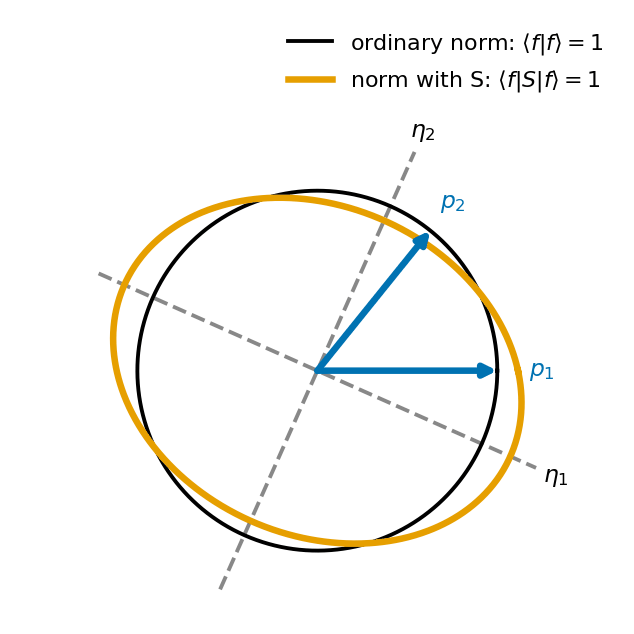

Each point of this plane is a function, not a position in space. The plane holds all real combinations of two functions, $p_1$ and $p_2$, which sit on one atom of a one-dimensional model with chosen parameters. Distance from the centre is the ordinary norm, so all functions with $\langle f|f\rangle=1$ form the black circle. Angles are overlaps: both arrows have unit length, and the cosine of the angle between them is $\langle p_1|p_2\rangle=0.63$.

The projector augmented-wave method works with smoothed wave functions and measures their norm with an operator $S$. For this atom,

$$S=1+\sum_{ij}|p_i\rangle q_{ij}\langle p_j|,$$

where the numbers $q_{ij}$ set the correction to the ordinary norm.

**From norm to radius.** Choose a direction, given by a unit function $e$, and walk outwards to $f=re$. The orange curve is reached when $r^2\langle e|S|e\rangle=1$, so

$$r=\frac{1}{\sqrt{\langle e|S|e\rangle}}.$$

Where $S$ counts a function as smaller than the ordinary norm does, the orange curve lies outside the circle. The tip of $p_1$ shows one case, the tip of $p_2$ the other.

**From radius to eigenvalue.** $S$ is Hermitian, so it has two perpendicular eigenvectors in this plane, although the arrows themselves are not perpendicular. These are the dashed lines, and they are the axes of the orange ellipse. On them $\langle e|S|e\rangle$ is an eigenvalue, written $1+o$. With the circle's radius as the unit, the long half-axis is about 1.17 and the short one about 0.91. Hence

$$o_{\text{long}}\approx\frac{1}{1.17^2}-1\approx-0.27,\qquad o_{\text{short}}\approx\frac{1}{0.91^2}-1\approx+0.21.$$

The figure shows which of $\eta_1$ and $\eta_2$ owns the negative value.

**From eigenvalue to angle.** The curves cross where both norms agree. For a direction at angle $\theta$ from the long axis, this requires

$$o_{\text{long}}\cos^2\theta+o_{\text{short}}\sin^2\theta=0,\qquad \tan^2\theta=-\frac{o_{\text{long}}}{o_{\text{short}}}.$$

The two lengths thus predict $\theta\approx49^\circ$, give or take a couple of degrees. A protractor laid on the long axis, and turned to the crossing at the upper right, tests this without any use of a ruler. Lengths give the size of each correction; the crossing angle gives only their ratio. Crossings exist at all because the two corrections have opposite signs: with equal signs, one curve would enclose the other.

At a crossing, $S$ still changes the function. Since $\langle e|(S-1)|e\rangle=0$, what it adds is perpendicular to $e$: the norm agrees, but the direction turns.